## Bond count and immediate energy of two partly reactive oxides

### Problem

A plasma-activated silicon dioxide surface A is brought into contact with an untreated silicon dioxide surface B. The model rests on these premises.

- Both surfaces carry the same square or other regular lattice of sites, and the lattices are in register. Each site of A faces one site of B, so that $N$ sites on each side make $N$ facing pairs.
- A site is either reactive, carrying a silanol group (Si–OH), or inert. The reactive fraction is $a=$ 0.9 on A and $b=$ 0.5 on B.
- At contact, each pair of facing reactive sites forms one hydrogen-bonded link. A pair with one or two inert sites forms none. Sites neither move nor change their type.
- Each link releases the same energy $w$, whatever its neighbours do.

The site density is assumed to be $\sigma=$ 5 nm⁻², and the energy per link is assumed to be $w=$ 0.2 eV. The immediate bond energy $W$ is the energy released at contact per unit area of interface. It is counted as positive, and once for the interface, not once for each surface.

Let $f$ be the fraction of the $N$ facing pairs in which both sites are reactive.

**(a)** Find the smallest and the largest $f$ that the given fractions allow, and show that both can be reached.

**(b)** The reactive sites of B are now placed at random, independently of those of A. Find the mean of $f$, and its standard deviation for a square interface of side $L=$ 1000 nm.

**(c)** Find $W$ for the two bounds and for the random mean.

**(d)** A bond energy of at least $W^*=$ 0.1 J/m² is required. With A unchanged, what reactive fraction must B have if the requirement is to be met for every placement? What fraction suffices for the mean over random placements?

**(e)** Compare two improvements: making every site of A reactive with B unchanged, or raising B to the reactive fraction of A.

### Solution

**(a) Bounds from counting the pairs.** Every facing pair belongs to one of four classes. Since the reactive sites of A make up a fraction $a$ and those of B a fraction $b$, the single number $f$ fixes all four shares:

| Site on A | Site on B | Share of the pairs |
|---|---|---|
| reactive | reactive | $f$ |
| reactive | inert | $a-f$ |
| inert | reactive | $b-f$ |
| inert | inert | $1-a-b+f$ |

The shares add up to 1, and none can be negative. The second and third rows require $f\le a$ and $f\le b$. The first and fourth require $f\ge 0$ and $f\ge a+b-1$. Together,

$$
\max(0,\,a+b-1)\;\le\; f\;\le\;\min(a,b).
$$

These conditions are also sufficient. Take any $f$ in this range for which $Nf$ is a whole number. As $Na$ and $Nb$ are whole numbers too, the four shares multiplied by $N$ are non-negative whole numbers with sum $N$. Assigning that many pairs to each class produces a placement with the required $a$, $b$ and $f$. Both ends of the range satisfy the condition on $Nf$, so both bounds are reached.

For the given surfaces $a+b>1$ and $b<a$. Hence

- lower bound: $f_-=a+b-1=$ 0.40
- upper bound: $f_+=b=$ 0.50

The lower bound is positive because the inert sites of A are too few to face all the reactive sites of B. At this bound every inert site of A faces a reactive site of B. At the upper bound every reactive site of B has a reactive partner.

The width of the range follows from subtracting the bounds:

$$
f_+-f_-=\min(a,\,b,\,1-a,\,1-b).
$$

Here the smallest of the four numbers is $1-a$, so the width is 0.10. The inert fraction of the activated surface sets the uncertainty due to placement.

**(b) Random placement.** Number the pairs by $i=1,\dots,N$. Let $x_i=1$ if the site on A is reactive and $x_i=0$ if it is inert, and define $y_i$ likewise for B. Then

$$
f=\frac1N\sum_{i=1}^{N}x_iy_i .
$$

Keep the pattern on A fixed, and let every choice of $Nb$ reactive sites among the $N$ sites of B be equally likely. Each site of B is then reactive with probability $b$, so $\langle y_i\rangle=b$ and

$$
\langle f\rangle=\frac1N\sum_i x_i\,b=ab .
$$

The pattern on A enters through its reactive fraction alone. Reactive sites on A may be clustered without changing this mean, provided that the placement on B is random as stated.

For the spread, two different sites of B are both reactive with probability $b(Nb-1)/(N-1)$. Their covariance is therefore

$$
\langle y_iy_j\rangle-b^2=\frac{b(Nb-1)}{N-1}-b^2=-\frac{b(1-b)}{N-1},\qquad i\ne j .
$$

It is negative because the number of reactive sites is fixed: one site that is reactive leaves fewer for the others. The variance of a single $y_i$ is $b(1-b)$. The sum for $Nf$ contains $Na$ terms with $x_i=1$, and these form $Na(Na-1)$ ordered pairs of different sites. Thus

$$
\operatorname{Var}(Nf)=Na\,b(1-b)-Na(Na-1)\frac{b(1-b)}{N-1}
=\frac{N^2a(1-a)b(1-b)}{N-1},
$$

and division by $N^2$ gives

$$
s_f=\sqrt{\frac{a(1-a)\,b(1-b)}{N-1}} .
$$

The mean is $ab=$ 0.45. It lies midway between the bounds. This follows from $b=1/2$, for which the bounds add up to $a$, and half of that sum is $ab$.

The square interface holds

$N=\sigma L^2=$ (5 nm⁻²)(1000 nm)² $=$ 5.00 × 10⁶ pairs,

which gives $s_f=$ 6.71 × 10⁻⁵. This is less than one thousandth of the distance between the bounds.

A small lattice lets the result be checked by direct counting. Take 20 pairs, with 18 reactive sites on A and 10 on B. If $n$, $n_A$ and $n_B$ denote these three numbers, the probability of $m$ reactive pairs is

$$
P(m)=\binom{n_A}{m}\binom{n-n_A}{n_B-m}\bigg/\binom{n}{n_B}.
$$

The first factor counts the choices of reactive B sites that face reactive A sites, the second counts the choices that face inert ones, and the denominator counts all choices. The possible outcomes are:

| Reactive pairs $m$ | $f=m/n$ | $P(m)$ |
|---|---|---|
| 8 | 0.40 | 0.237 |
| 9 | 0.45 | 0.526 |
| 10 | 0.50 | 0.237 |

The three probabilities add up to 1, the extreme values of $f$ are the bounds from part (a), and the mean is $ab$.

**(c) Immediate bond energy.** An interface of area $S$ has $\sigma S$ facing pairs, of which $f\sigma S$ form a link. The energy released is $f\sigma S w$, and division by $S$ gives

$$
W=\sigma w f .
$$

The prefactor is the energy per area of an interface in which every pair is reactive:

$\sigma w=$ (5 nm⁻²)(0.2 eV) $=$ 1 eV/nm² $=$ 0.160 J/m².

Multiplication by $f$ yields:

| Placement | $f$ | $W$ in J/m² |
|---|---|---|
| lower bound | 0.40 | 0.0641 |
| random mean | 0.45 | 0.0721 |
| upper bound | 0.50 | 0.0801 |

The energies are those of the model, since they rest on the assumed $\sigma$ and $w$. These two parameters cancel in ratios. The difference between the highest and the lowest energy, divided by the random mean, is

$$
\frac{W_+-W_-}{\langle W\rangle}=\frac{f_+-f_-}{ab},
$$

which equals 22.2 percent. Placement alone can thus change the bond energy by this share of its random mean, at fixed reactive fractions.

**(d) Reactive fraction needed on B.** The required energy corresponds to a required fraction of reactive pairs,

$f^*=W^*/(\sigma w)=$ (0.1 J/m²)/(0.160 J/m²) $=$ 0.624.

Let $b'$ be the new reactive fraction of B. The requirement is met for every placement if the lower bound reaches $f^*$. Since $f^*>0$, this means $a+b'-1\ge f^*$, or

$$
b'\ge f^*+1-a .
$$

The right-hand side is 0.724. For the mean over random placements, the condition is $ab'\ge f^*$, or

$$
b'\ge \frac{f^*}{a},
$$

with the right-hand side equal to 0.694. Both conditions can be met with $b'\le1$ because $f^*<a$. On a finite lattice, $b'$ is rounded up to the next multiple of $1/N$.

The guarantee for every placement costs an additional reactive fraction of

$$
(f^*+1-a)-\frac{f^*}{a}=(1-a)\left(1-\frac{f^*}{a}\right),
$$

which is 0.0306 here. The first factor shows that this cost vanishes when A is fully reactive, as the placement on B then has no effect.

The lower bound reaches the required energy $W^*$ at a larger reactive fraction of B than the random mean does, at 0.724 instead of 0.694. The plot shows $W$ against $b'$ for both bounds and the random mean, with $a=$ 0.9, $\sigma=$ 5 nm⁻² and $w=$ 0.2 eV held fixed.

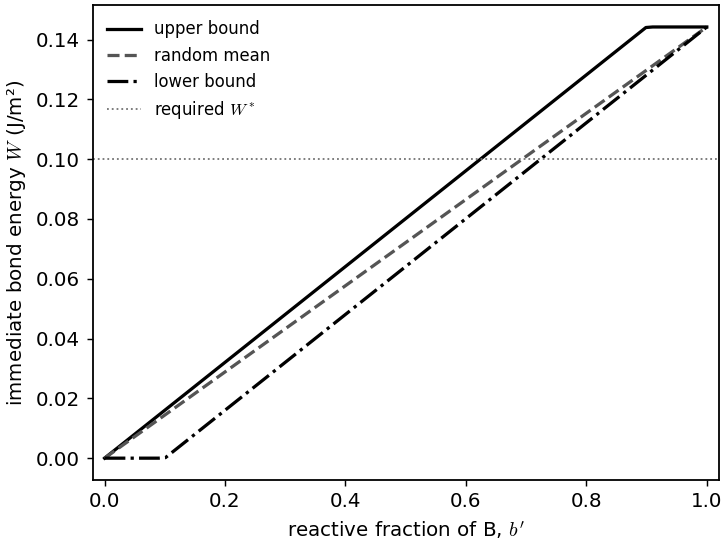

**(e) Which surface to improve.** If every site of A is reactive, then $a=1$ and both bounds become $b$. The result is $f=$ 0.50 for every placement, and $W=$ 0.0801 J/m². This equals the upper bound found in part (c): the less reactive surface sets the ceiling.

If B is instead raised to the reactive fraction of A, both fractions equal $a$. The three values become:

| Placement | $f$ | $W$ in J/m² |
|---|---|---|
| lower bound, $2a-1$ | 0.80 | 0.128 |
| random mean, $a^2$ | 0.81 | 0.130 |
| upper bound, $a$ | 0.90 | 0.144 |

Even the lowest of these energies exceeds the one obtained by completing the activation of A. It also exceeds the required $W^*$. Within the model, treating surface B is the better improvement for every placement of the reactive sites.